Smearing of a membrane zone boundary by wafer bending

A carrier membrane presses on the back of a wafer with pressure p1 in one zone and p2 in the next. The wafer's bending stiffness spreads this step before it reaches the pad. The problems below derive the contact pressure on the polished face and apply it to a thin, stiff wafer over a soft subpad.

Premises and conventions
• The zone boundary is the straight line x = 0. The wafer is an unbounded, initially flat, isotropic elastic plate of uniform thickness h, with small slopes and no in-plane force. Nothing varies along y.
• The backside pressure q(x) is the whole load on the back: q = p1 for x < 0 and q = p2 for x > 0. The membrane adds no stiffness.
• w(x) is the displacement of the wafer towards the pad, measured from first contact with the unloaded pad.
• The pad is a Winkler foundation: the contact pressure is p = k w at each point, with k in pressure per length. Contact requires p ≥ 0. Friction is left out.
• Δ = p2 − p1.

PROBLEM 1. The plate equation

Find the equation that links the contact pressure p to the backside pressure q.

Solution
Let z be the distance from the mid-plane, positive towards the pad. Bending gives the strain ε_xx = −z w″, while ε_yy = 0 because nothing varies along y. With σ_zz = 0, Hooke's law gives

σ_xx = −E z w″/(1 − ν²),

where E is Young's modulus and ν is Poisson's ratio. The bending moment per unit length is

M = ∫ σ_xx z dz = −D w″, with D = E h³/[12(1 − ν²)],

the integral running from −h/2 to h/2.

Let Q be the force per unit length, positive towards the pad, that the part at larger x exerts on the part at smaller x. Balance of moments and of normal forces on a strip of width dx gives

M′ = Q and Q′ = −(q − p).

Hence D w⁗ = q − p. Inserting w = p/k gives

(D/k) p⁗ + p = q.

PROBLEM 2. The decay length

Find all solutions on each side of the boundary that stay bounded far from it.

Solution
On each side q is constant, so p = q is a particular solution. The remainder r obeys r⁗ = −(k/D) r. Define

b = (k/(4D))^(1/4), so that k/D = 4b⁴.

The trial form r = exp(λx) requires λ⁴ = −4b⁴. Since (1 + i)⁴ = −4, the four roots are λ = b(±1 ± i). Boundedness keeps the roots with negative real part for x > 0 and those with positive real part for x < 0:

x > 0: p = p2 + exp(−bx) [A cos(bx) + B sin(bx)]
x < 0: p = p1 + exp(bx) [C cos(bx) + G sin(bx)]

The length ℓ = 1/b sets both the decay and the oscillation.

PROBLEM 3. Joining the two sides

Determine A, B, C and G.

Solution
The plate is neither broken nor kinked, so w and w′ are continuous. No concentrated moment or line force acts at x = 0, so M and Q are continuous as well. Since D and k are uniform, p, p′, p″ and p‴ are all continuous there. After division by the common factors, the four conditions are

p: p2 + A = p1 + C
p′: −A + B = C + G
p″: −B = G
p‴: A + B = −C + G

The third gives G = −B. The second then gives B = (A + C)/2, and the fourth gives B = −(A + C)/2. Therefore B = G = 0 and C = −A. The first condition gives A = −Δ/2. The result is

x > 0: p = p2 − (Δ/2) exp(−bx) cos(bx)
x < 0: p = p1 + (Δ/2) exp(bx) cos(bx)

At the boundary p is the mean (p1 + p2)/2. The two branches satisfy p(−x) = p1 + p2 − p(x), so the profile is antisymmetric about that mean.

PROBLEM 4. Width, overshoot and transferred load

Take p2 > p1. Find (a) the distance over which p rises from p1 + Δ/10 to p2 − Δ/10, (b) the largest overshoot and the condition for full contact, and (c) the load carried across the boundary.

Solution
Write u = bx and f(u) = exp(−u) cos u for u ≥ 0. Its derivative is

f′(u) = −√2 exp(−u) sin(u + π/4).

So f falls from 1 at u = 0 to its first minimum at u = 3π/4. Later extrema are smaller in magnitude by a factor exp(−π) each.

(a) The upper level p2 − Δ/10 requires f(u) = 1/5. The root is u₁ = 0.9976. By antisymmetry the lower level lies at −u₁, so the width is

W = 2ℓu₁ = 1.995 ℓ.

(b) At u = 3π/4 the pressure exceeds p2 by cΔ, where

c = exp(−3π/4)/(2√2) = 0.0335.

At the mirror point x = −3π/(4b) it falls below p1 by the same amount. This is the lowest contact pressure on the plate, so contact holds everywhere if p1 ≥ cΔ.

(c) For x > 0 the backside load exceeds the contact load by

∫ (p2 − p) dx = (Δ/2) ∫ exp(−bx) cos(bx) dx = Δ/(4b)

per unit length of boundary, with both integrals from 0 to ∞. The plate carries this load to the low-pressure side as the shear force Q(0) = −(D/k) p‴(0) = Δ/(4b). The two calculations agree, and the total load is conserved.

PROBLEM 5. A 350 µm SiC wafer over a soft subpad

Model a SiC wafer of thickness 350 µm with zone pressures p1 = 20 kPa and p2 = 30 kPa. The wafer is given an assumed Young's modulus of 450 GPa and an assumed Poisson's ratio of 0.2. The subpad is a layer of assumed thickness t = 1 mm and assumed compression modulus S = 1 MPa, where S is stress over strain in uniform thickness compression. The top pad is taken to pass the pressure on without stiffness of its own. Find the pressure profile. Then find how far into the p2 zone the removal rate stays more than 5 % below its value far from the boundary.

Solution
Stiffnesses. A displacement w compresses the subpad by the strain w/t, so p = S w/t and

k = S/t = 1 MPa/mm.

The plate stiffness is D = E h³/[12(1 − ν²)] = 1.67 N m.

Decay length. These values give

ℓ = 1/b = (4D/k)^(1/4) = 9.05 mm.

The rise between the two levels of Problem 4 therefore takes W = 18.1 mm, although the backside pressure changes abruptly.

Profile. With Δ = 10 kPa, the pressure at x = 0 is 25 kPa. On either side of the boundary:

|x| = 5 mm: p(−x) = 22.4 kPa, p(+x) = 27.6 kPa
|x| = 10 mm: p(−x) = 20.7 kPa, p(+x) = 29.3 kPa
|x| = 20 mm: p(−x) = 19.7 kPa, p(+x) = 30.3 kPa

Here p(±x) is taken at the positive distance x = |x|. In the last line the pressures lie outside the interval from p1 to p2, which is the overshoot of Problem 4.

The abrupt step in the backside pressure q becomes a gradual rise in the contact pressure p, with a shallow dip below p1 on the left and an equal overshoot above p2 on the right. Both pressures are plotted against x for the 350 µm wafer, with p1 = 20 kPa, p2 = 30 kPa and k = 1 MPa/mm.

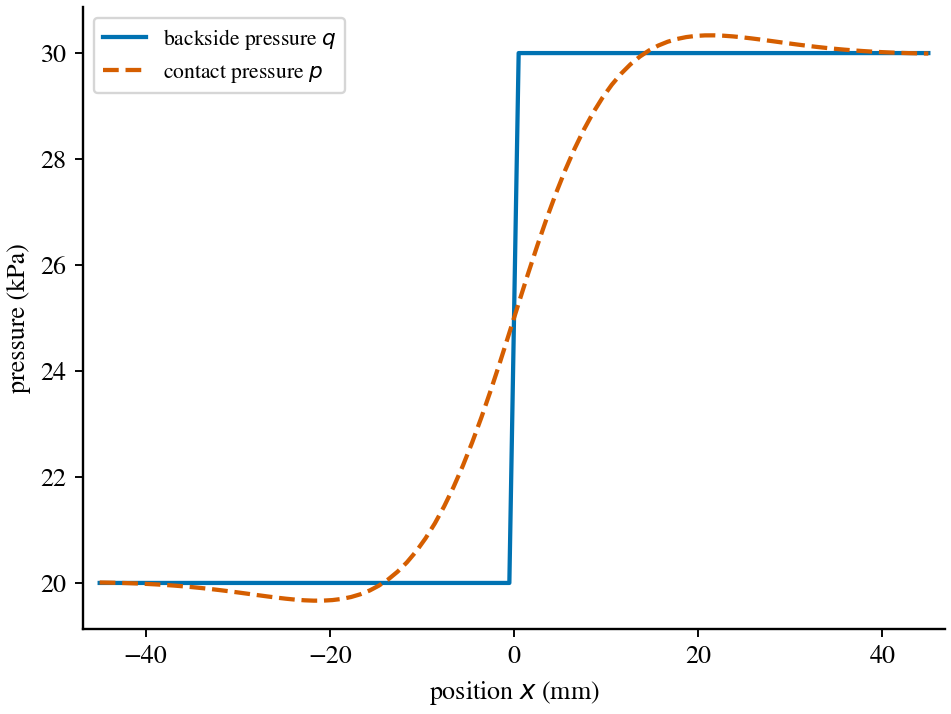

Checks on the premises. The lowest contact pressure is p1 − cΔ = 19.7 kPa. It is positive, so the wafer keeps contact everywhere. The steepest slope of the plate is at x = 0, where w′ = bΔ/(2k) = 5.53 × 10⁻⁴. This is below one thousandth, in keeping with the small-slope premise.

Removal rate. Take Preston's law, rate = K p v, with the coefficient K and the relative speed v uniform. The rate then has the same profile as p. With τ for the permitted fractional shortfall, the edge of the affected strip satisfies

(Δ/2) f(bx) = τ p2, or f(bx) = 2τ p2/Δ = 0.300.

The first root is bx = 0.821, hence x = 7.43 mm. Beyond it f stays below this level, because f falls until u = 3π/4 and afterwards |f| ≤ exp(−3π/4) = 0.0948. In the model, the strip of the p2 zone with too low a rate is thus 7.43 mm wide.

What changes the smearing. Inserting D and k gives

ℓ = [E h³ t/(3(1 − ν²) S)]^(1/4).

The zone pressures do not appear: a larger step raises the amplitude but leaves ℓ and W unchanged. Both lengths are proportional to h^(3/4) and to S^(−1/4), so they grow with the wafer thickness and shrink with the subpad modulus.